# Virial coefficients from cluster integrals by series inversion

The pressure and the density of a dilute classical gas are power series in the activity, with the cluster integrals $b_l$ as coefficients. Eliminating the activity gives the pressure as a power series in the density, with the virial coefficients $B_n$. Each $b_l$ is a sum over all connected graphs on $l$ vertices. In $B_n$ the reducible graphs cancel and the irreducible graphs on $n$ vertices remain.

## Premises and conventions

1. The gas consists of identical particles of mass $m$ with classical translational motion. They occupy a cube of volume $V$ and are described by the grand canonical ensemble at temperature $T$ and chemical potential $\mu$, with $\beta=1/k_BT$. The activity is $z=\zeta e^{\beta\mu}/\Lambda^3$, where $\Lambda=h/\sqrt{2\pi mk_BT}$ and $\zeta$ is the partition function of the internal states, taken to be independent of the positions. Thus $z$ has the dimension of a number density.
2. The potential energy is a sum of central pair terms, $U_N=\sum_{i<j}u(r_{ij})$, with $r_{ij}=|\mathbf r_i-\mathbf r_j|$. A hard core, where $u=+\infty$, is allowed.
3. The potential is stable: there is a constant $E_0\ge0$ such that $U_N\ge-NE_0$ for every $N$ and every configuration.
4. The Mayer function $f(r)=e^{-\beta u(r)}-1$ is absolutely integrable: $K=\int|f(r)|\,d\mathbf r<\infty$. We write $f_{ij}=f(r_{ij})$.
5. The pressure $P$ and the number density $\rho$ are taken in the limit $V\to\infty$ at fixed $T$ and $z$.

A **graph** on the labelled vertices $1,\dots,l$ is a set of bonds, each joining two different vertices, with at most one bond per pair. It is **connected** if any two vertices are joined by a path of bonds. A **cut vertex** of a connected graph is a vertex whose removal, together with its bonds, disconnects the rest. A connected graph with a cut vertex is **reducible**. A connected graph with at least two vertices and no cut vertex is **irreducible**, so the single bond counts as irreducible.

The **weight** of a connected graph $G$ is

$$w(G)=\int\prod_{(ij)\in G}f_{ij}\;d\mathbf r_2\cdots d\mathbf r_l ,\tag{1}$$

with vertex 1 held at the origin and the other vertices integrated over all space. A lone vertex has weight 1. Any other vertex may be held fixed instead, because the integrand depends on differences of positions and the change of variables has unit Jacobian.

Let $C_l$ be the sum of the weights of all connected graphs on $l$ labelled vertices, and $S_n$ the sum of the weights of all irreducible graphs on $n$ labelled vertices. The **cluster integrals** are

$$b_l=\frac{C_l}{l!},\qquad b_1=1 .\tag{2}$$

In this convention $b_l$ has the dimension of a volume to the power $l-1$.

## Statement

**Activity series.** Under premises 1 to 5, for $|z|<z_0=1/(Ke^{2\beta E_0+1})$,

$$\beta P=\sum_{l\ge1}b_lz^l,\qquad \rho=\sum_{l\ge1}l\,b_lz^l .\tag{3}$$

**Virial series.** In a neighbourhood of $\rho=0$ the activity can be eliminated, with the convergent result

$$\frac{\beta P}{\rho}=1+B_2\rho+B_3\rho^2+B_4\rho^3+\cdots ,\tag{4}$$

where

$$B_2=-b_2,\qquad B_3=4b_2^2-2b_3,\qquad B_4=-20b_2^3+18b_2b_3-3b_4 .\tag{5}$$

**Cancellation of reducible graphs.** For every $n\ge2$,

$$B_n=-\frac{n-1}{n!}\,S_n .\tag{6}$$

In particular,

$$B_2=-\frac12\int f_{12}\,d\mathbf r_2,\qquad B_3=-\frac13\iint f_{12}f_{13}f_{23}\,d\mathbf r_2\,d\mathbf r_3 .\tag{7}$$

## Proof

### Step 1. A counting lemma

Suppose that structures of some kind can be built on any finite nonempty set of labels, and that those on a set of $j$ labels have the total weight $x_j$. Define the generating series

$$X(z)=\sum_{j\ge1}x_j\frac{z^j}{j!}.$$

Consider the unordered collections of $k$ such structures whose label sets partition $\{1,\dots,N\}$, and give each collection the product of the weights of its members.

The labels can be dealt into an ordered list of sets of sizes $j_1,\dots,j_k$ in $N!/(j_1!\cdots j_k!)$ ways. The sets are nonempty and disjoint, hence distinct, so each unordered collection appears in $k!$ orders. The total weight of the collections is therefore

$$\frac1{k!}\sum_{j_1+\dots+j_k=N}\frac{N!}{j_1!\cdots j_k!}\,x_{j_1}\cdots x_{j_k}.$$

This is the coefficient of $z^N/N!$ in $X^k/k!$. Summing over $k$, with weight 1 for the empty collection, gives two rules for formal power series:

$$\text{collections of }k\text{ structures: }\ \frac{X^k}{k!},\qquad \text{collections of any number: }\ e^{X}.\tag{8}$$

### Step 2. Pressure and density as series in the activity

After integration over the momenta and summation over the internal states, the grand partition function is

$$\Xi=\sum_{N\ge0}\frac{z^N}{N!}Z_N,\qquad Z_N=\int_{V^N}e^{-\beta U_N}\,d\mathbf r_1\cdots d\mathbf r_N ,$$

with $Z_0=1$. Stability gives $Z_N\le(Ve^{\beta E_0})^N$, so this series converges for all $z$. Since $\Xi=1$ at $z=0$, its logarithm is analytic near $z=0$.

By pair additivity,

$$e^{-\beta U_N}=\prod_{i<j}(1+f_{ij})=\sum_G\ \prod_{(ij)\in G}f_{ij}.$$

The sum runs over all graphs on $N$ vertices, because multiplying out the product means choosing for each pair either 1 (no bond) or $f_{ij}$ (a bond). Hence $Z_N=\sum_GW_V(G)$, where $W_V(G)$ is the integral of the bond product with all $N$ positions in the cube.

A graph is an unordered collection of its connected components. Different components share no integration variable, so $W_V(G)$ is the product of their integrals. The second rule of (8) then gives

$$\frac{\ln\Xi}{V}=\sum_{l\ge1}b_l(V)\,z^l,\qquad b_l(V)=\frac1{l!\,V}\sum_{G\ \text{connected}}W_V(G),\tag{9}$$

where the last sum is over graphs on $l$ vertices.

To take the limit of large volume, measure all positions from vertex 1 and integrate over $\mathbf r_1$ first. Then $W_V(G)/V$ becomes the integral (1) with an extra factor $\chi_V$, the fraction of positions of vertex 1 for which all $l$ points lie in the cube. This factor lies between 0 and 1 and tends to 1 for each fixed set of relative positions.

Stability for $N=2$ gives $u\ge-2E_0$, so $|f|$ is bounded. A connected graph contains a spanning tree, which is a connected subgraph on all its vertices with $l-1$ bonds and no closed path. Replacing the bonds outside this tree by the bound on $|f|$ bounds the integrand by a constant times the product of $|f_{ij}|$ over the tree. Integrating over the end vertices of the tree one after another shows that this product has the integral $K^{l-1}$. The weights (1) are therefore finite, and dominated convergence gives $b_l(V)\to b_l$.

For a stable pair potential with finite $K$, the Penrose–Ruelle theorem states that the series (9) converges for $|z|<z_0$, uniformly in $V$ on every smaller closed disc. The limit $V\to\infty$ and differentiation with respect to $z$ may thus be carried out term by term. The grand canonical relations $\beta P=\lim V^{-1}\ln\Xi$ and $\langle N\rangle=z\,\partial\ln\Xi/\partial z$ give the first series of (3) and

$$\rho=z\,\frac{d(\beta P)}{dz},\tag{10}$$

which is the second. Here and below, derivatives are taken at fixed $T$.

### Step 3. Elimination of the activity

The density is analytic in $z$, with $\rho=0$ and $d\rho/dz=1$ at $z=0$. By the inverse function theorem for analytic functions, there is a unique analytic inverse near $\rho=0$,

$$z=\rho+c_2\rho^2+c_3\rho^3+c_4\rho^4+\cdots .$$

The composition of this inverse with $\beta P(z)$ is analytic as well, which proves that (4) has a nonzero radius of convergence.

Through fourth order the powers of $z$ are

$$\begin{aligned}
z^2&=\rho^2+2c_2\rho^3+(2c_3+c_2^2)\rho^4+\cdots,\\
z^3&=\rho^3+3c_2\rho^4+\cdots,\\
z^4&=\rho^4+\cdots .
\end{aligned}$$

Insert them in $\rho=z+2b_2z^2+3b_3z^3+4b_4z^4+\cdots$. The coefficients of $\rho^2$, $\rho^3$ and $\rho^4$ on the right must vanish:

$$\begin{aligned}
0&=c_2+2b_2,\\
0&=c_3+4b_2c_2+3b_3,\\
0&=c_4+2b_2(2c_3+c_2^2)+9b_3c_2+4b_4 .
\end{aligned}$$

Each equation contains one new unknown. The first two give

$$c_2=-2b_2,\qquad c_3=8b_2^2-3b_3 .$$

It follows that $2c_3+c_2^2=20b_2^2-6b_3$, and the third equation gives

$$c_4=-2b_2(20b_2^2-6b_3)+18b_2b_3-4b_4=-40b_2^3+30b_2b_3-4b_4 .$$

Now insert the same powers in $\beta P=z+b_2z^2+b_3z^3+b_4z^4+\cdots$. By (4), the coefficient of $\rho^n$ is $B_n$:

$$\begin{aligned}
B_2&=c_2+b_2=-b_2,\\
B_3&=c_3+2b_2c_2+b_3\\
&=(8b_2^2-3b_3)-4b_2^2+b_3=4b_2^2-2b_3,\\
B_4&=c_4+b_2(2c_3+c_2^2)+3b_3c_2+b_4\\
&=(-40b_2^3+30b_2b_3-4b_4)+(20b_2^3-6b_2b_3)-6b_2b_3+b_4\\
&=-20b_2^3+18b_2b_3-3b_4 .
\end{aligned}$$

This proves (5). Solving these relations in turn for $b_2$, $b_3$ and $b_4$ recovers the cluster integrals from given virial coefficients:

$$b_2=-B_2,\qquad b_3=2B_2^2-\tfrac12B_3,\qquad b_4=-\tfrac{16}{3}B_2^3+3B_2B_3-\tfrac13B_4 .\tag{11}$$

### Step 4. Factorisation at a cut vertex

Let $G$ be the union of two connected graphs $G_1$ and $G_2$ that have a single vertex in common. In (1), hold this common vertex at the origin. Each remaining position then occurs in the bonds of $G_1$ or in those of $G_2$, but not in both. The integral converges absolutely by Step 2, so Fubini's theorem gives

$$w(G)=w(G_1)\,w(G_2).\tag{12}$$

Repeated use of (12) turns the weight of any reducible graph into a product of weights of irreducible graphs.

### Step 5. Cancellation through fourth order

The irreducible graphs on two and three vertices are the bond and the triangle, with weights

$$a=\int f_{12}\,d\mathbf r_2,\qquad t=\iint f_{12}f_{13}f_{23}\,d\mathbf r_2\,d\mathbf r_3 .$$

**Two vertices.** The bond is the one connected graph, so $b_2=a/2$ and $B_2=-a/2$.

**Three vertices.** A connected graph needs two or three bonds. There are three chains of two bonds, one for each choice of the middle vertex, and there is one triangle. The middle vertex of a chain is a cut vertex, so a chain has weight $a^2$ by (12). Hence

$$b_3=\frac{3a^2+t}{6},\qquad B_3=4\left(\frac a2\right)^2-\frac{3a^2+t}{3}=-\frac t3 .\tag{13}$$

The term $4b_2^2$ produced by the inversion removes the three chains. This proves (7).

**Four vertices.** There are six possible bonds, and a connected graph needs at least three. Of the $\binom63=20$ graphs with three bonds, four consist of a triangle and an isolated vertex, and the other 16 are trees. A disconnected graph on four vertices has at most three bonds, so all graphs with more bonds are connected.

Among the $\binom64=15$ graphs with four bonds, the two missing bonds are disjoint in three cases, which gives a ring. They share a vertex in the other 12 cases, which gives a triangle with a tail. Six graphs have five bonds and one has six. Denote by $s_4$, $s_5$ and $s_6$ the weights of the irreducible graphs with four, five and six bonds.

| Graph | Bonds | Number | Weight | Type |
|---|---|---|---|---|
| Tree | 3 | 16 | $a^3$ | reducible |
| Triangle with a tail | 4 | 12 | $at$ | reducible |
| Ring | 4 | 3 | $s_4$ | irreducible |
| Ring with one diagonal | 5 | 6 | $s_5$ | irreducible |
| Ring with both diagonals | 6 | 1 | $s_6$ | irreducible |

With $S_4=3s_4+6s_5+s_6$, the table gives

$$b_4=\frac{16a^3+12at+S_4}{24}.$$

Substitution in (5) yields

$$\begin{aligned}
B_4&=-\frac52a^3+\frac32a(3a^2+t)-\frac{16a^3+12at+S_4}{8}\\
&=\left(-\frac52+\frac92-2\right)a^3+\left(\frac32-\frac32\right)at-\frac{S_4}{8}\\
&=-\frac18(3s_4+6s_5+s_6).
\end{aligned}$$

Both kinds of reducible graph have cancelled, and the result is (6) for $n=4$.

### Step 6. Cancellation at every order

A **rooted graph** is a connected graph with one vertex marked as its root. On $l$ labels the root can be chosen in $l$ ways, so the rooted graphs have the total weight $lC_l$. By (2) and (3), their generating series is the density:

$$\rho=\sum_{l\ge1}lC_l\frac{z^l}{l!},\qquad \frac\rho z=\sum_{j\ge0}C_{j+1}\frac{z^j}{j!}.$$

The second form is the generating series of the connected graphs on $j$ labelled vertices and one extra vertex, called 0, which carries no factor $z$. We decompose these graphs in two stages.

**Branches.** Removing vertex 0 splits the rest of such a graph into connected components. Call a component, together with vertex 0 and the bonds that join the two, a **branch**. The graph is an unordered collection of branches that meet at vertex 0, and by (12) its weight is the product of their weights. If $D(z)$ is the generating series of single branches, the second rule of (8) gives

$$\frac\rho z=e^{D}.\tag{14}$$

**The block at vertex 0.** A **block** of a connected graph is a maximal irreducible subgraph. By the block decomposition theorem for connected graphs, each bond lies in a single block, and a vertex that lies in two or more blocks is a cut vertex. Vertex 0 is not a cut vertex of a branch, so it lies in a single block, which contains all its bonds. Let this block have $k\ge1$ further vertices.

Erase the bonds of this block and keep its vertices. Vertex 0 becomes isolated, and the labelled vertices fall into connected pieces. Each piece contains a vertex of the block, because the branch was connected. No piece contains two, because a path joining two vertices of the block outside it could be added to the block to form a larger irreducible subgraph. There are therefore $k$ pieces, and each is a rooted graph whose root is its vertex in the block.

Conversely, take any unordered collection of $k$ rooted graphs on disjoint label sets, and join their roots and vertex 0 by any irreducible graph on these $k+1$ vertices. The result is a branch with that irreducible graph as its block at vertex 0. The two constructions are inverse to each other, so each branch is obtained once.

By (12), the weight of the branch is the weight of the block times the weights of the $k$ rooted graphs. Summing over the blocks gives the factor $S_{k+1}$. By the first rule of (8), summing over the collections of rooted graphs gives $\rho^k/k!$. Thus $D=\sum_{k\ge1}S_{k+1}\rho^k/k!$, and (14) becomes

$$\ln\frac z\rho=-\sum_{k\ge1}\frac{S_{k+1}}{k!}\,\rho^k .\tag{15}$$

This has been derived as an identity of formal series. By Step 3 its left side is analytic near $\rho=0$, so the right side is its Taylor series and converges there.

**The pressure.** Equation (10) reads $d(\beta P)=\rho\,d\ln z$. With (15),

$$\frac{d(\beta P)}{d\rho}=\rho\,\frac{d\ln z}{d\rho}=1-\sum_{k\ge1}\frac{k\,S_{k+1}}{k!}\,\rho^k .$$

Integrating from $\rho=0$, where $P=0$, and setting $n=k+1$ gives

$$\beta P=\rho-\sum_{n\ge2}\frac{n-1}{n!}\,S_n\,\rho^n .$$

The coefficients of a convergent power series are unique, so comparison with (4) proves (6) for all $n$. ∎

The ideal gas has $z=\rho$. The left side of (15) is therefore $\beta\mu_{\mathrm{ex}}$, where $\mu_{\mathrm{ex}}$ is the excess of the chemical potential over that of the ideal gas at the same $T$ and $\rho$. Using (6) to replace $S_n$ gives

$$\beta\mu_{\mathrm{ex}}=\sum_{n\ge2}\frac{n}{n-1}B_n\rho^{n-1}=2B_2\rho+\frac32B_3\rho^2+\cdots .\tag{16}$$

## Illustration: a model molecular gas at 350 K

We represent a gas of small molecules, such as carbon dioxide, by a square-well model:

$$u(r)=\begin{cases}+\infty,& r<\sigma,\\ -\varepsilon,& \sigma\le r<\lambda\sigma,\\ 0,& r\ge\lambda\sigma .\end{cases}$$

The assumed parameters are the core diameter $\sigma$ = 0.35 nm, the range ratio $\lambda$ = 1.5 and the well depth $\varepsilon/k_B$ = 250 K. All values below belong to this model and are not data for carbon dioxide.

The model satisfies premise 3. The cores of all particles within range of a given particle are disjoint and lie in a sphere of radius $(\lambda+\tfrac12)\sigma$, so there are fewer than $(2\lambda+1)^3$ of them. Each bond is shared by two particles, so $E_0=\tfrac12(2\lambda+1)^3\varepsilon$ is a stability constant. Premise 4 holds because $f$ is bounded and vanishes beyond $\lambda\sigma$.

**The bond.** Put $g=e^{\beta\varepsilon}$, $\Delta=g-1$ and $v_0=2\pi\sigma^3/3$. Let $\theta_R(r)$ be 1 for $r<R$ and 0 otherwise. The Mayer function equals $-1$ in the core and $\Delta$ in the well, so

$$f=\Delta\,\theta_{\lambda\sigma}-g\,\theta_\sigma .$$

Integration over space gives

$$a=\frac{4\pi\sigma^3}{3}(\Delta\lambda^3-g),\qquad B_2=-\frac a2=v_0\left[1-(\lambda^3-1)\Delta\right].\tag{17}$$

**The triangle.** The product $f_{12}f_{13}f_{23}$ expands into eight products of step functions, and in each at least two of the three radii are equal. The triangle integral is symmetric in its three bonds, so every term is a multiple of

$$J(R,R')=\iint\theta_{R'}(r_{12})\,\theta_R(r_{13})\,\theta_R(r_{23})\,d\mathbf r_2\,d\mathbf r_3 .$$

The integral over $\mathbf r_3$ is the volume common to two spheres of radius $R$ whose centres are $r=r_{12}$ apart. For $r\le2R$ it consists of two equal caps and has the value

$$2\int_{r/2}^{R}\pi(R^2-x^2)\,dx=\frac{\pi}{12}\left(16R^3-12R^2r+r^3\right).$$

Multiplying by $4\pi r^2$ and integrating from 0 to $R'\le2R$ gives

$$J(R,R')=\frac{\pi^2}{18}\left(32R^3R'^3-18R^2R'^4+R'^6\right).$$

The condition $R'\le2R$ holds in all eight terms when $1\le\lambda\le2$, as it does for the assumed range. Collecting the terms,

$$t=\Delta^3J(\lambda\sigma,\lambda\sigma)-3\Delta^2g\,J(\lambda\sigma,\sigma)+3\Delta g^2J(\sigma,\lambda\sigma)-g^3J(\sigma,\sigma).\tag{18}$$

With $\pi^2\sigma^6=9v_0^2/4$, the relation $B_3=-t/3$ becomes

$$B_3=\frac{v_0^2}{8}\Big[5g^3-\Delta g^2(32\lambda^3-18\lambda^4+\lambda^6)+\Delta^2g(32\lambda^3-18\lambda^2+1)-5\Delta^3\lambda^6\Big].\tag{19}$$

**Values.** At 350 K the model has $\Delta$ = 1.043 and $N_Av_0$ = 54.08 cm³/mol, where $N_A$ is the Avogadro constant. In the table, each quantity with the dimension of a volume is multiplied by $N_A$, and each squared volume by $N_A^2$.

| Quantity | Obtained from | Molar value |
|---|---|---|
| Bond $a$ | (17) | 159.7 cm³/mol |
| Triangle $t$ | (18) | -7900 cm⁶/mol² |
| $b_2$ | $a/2$ | 79.8 cm³/mol |
| $b_3$ | $(3a^2+t)/6$ | 11433 cm⁶/mol² |
| $B_2$ | $-b_2$ | -79.8 cm³/mol |
| $B_3$ | $4b_2^2-2b_3$ | 2633 cm⁶/mol² |

The second virial coefficient is negative because the well outweighs the core in (17): $(\lambda^3-1)\Delta$ = 2.48 exceeds 1. The third is the difference between $4b_2^2$, which is 25500 cm⁶/mol², and $2b_3$, which is 22867 cm⁶/mol². The first of these equals the contribution of the chains to the second. What remains is about a tenth of the cancelled amount, and it equals the value 2633 cm⁶/mol² that (19) gives from the triangle alone.

The cancellation of the chains in (13) holds at every temperature, as the plot of $4b_2^2$, $2b_3$ and their difference $B_3$ shows for $\sigma$ = 0.35 nm, $\lambda$ = 1.5 and $\varepsilon/k_B$ = 250 K. Towards the low temperatures of the plot the chains make both terms rise steeply, while $B_3$, calculated from the triangle by (19), stays small. At 711 K the bond weight $a$ in (17) vanishes, so the chains contribute nothing and $B_3=-2b_3$.

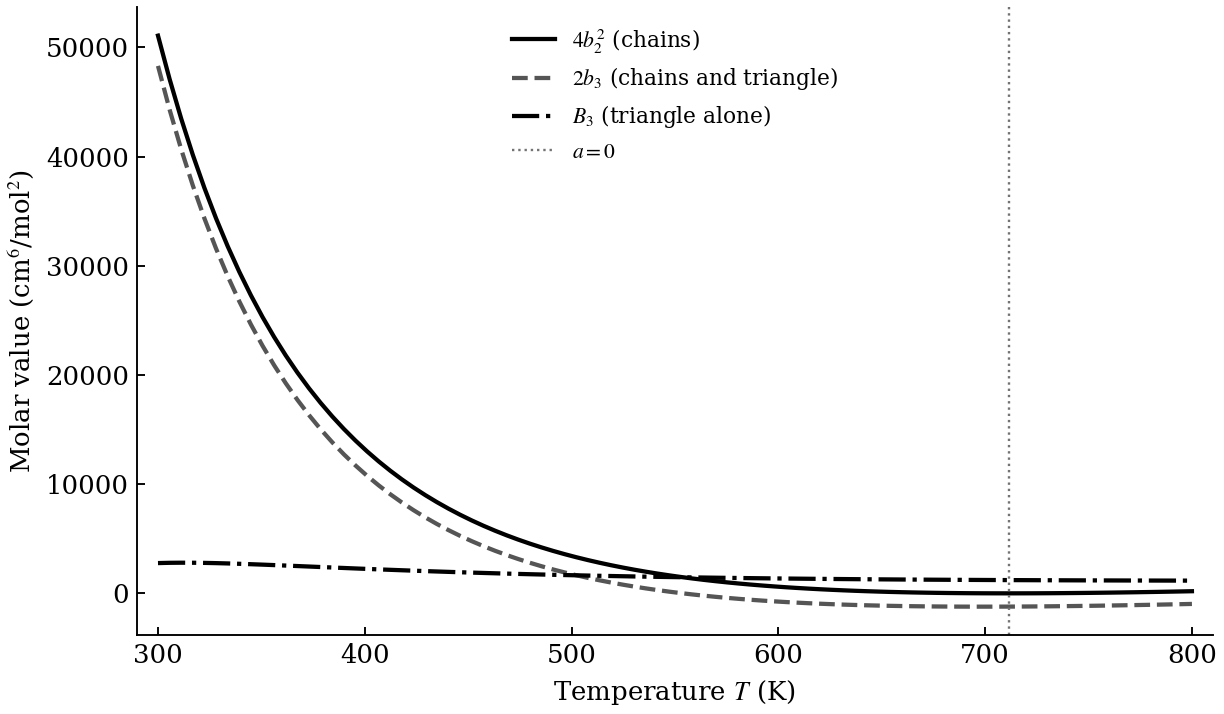

At a molar density $\rho/N_A$ of 1000 mol/m³, the terms of (4) are $B_2\rho$ = -0.0798 and $B_3\rho^2$ = 0.0026. Cut off after $B_3$, equation (4) gives $\beta P/\rho$ = 0.9228 and a pressure of 2.69 MPa, against 2.91 MPa for the ideal gas at the same temperature and density. Cut off at the same coefficient, equation (16) gives $\beta\mu_{\mathrm{ex}}$ = −0.156.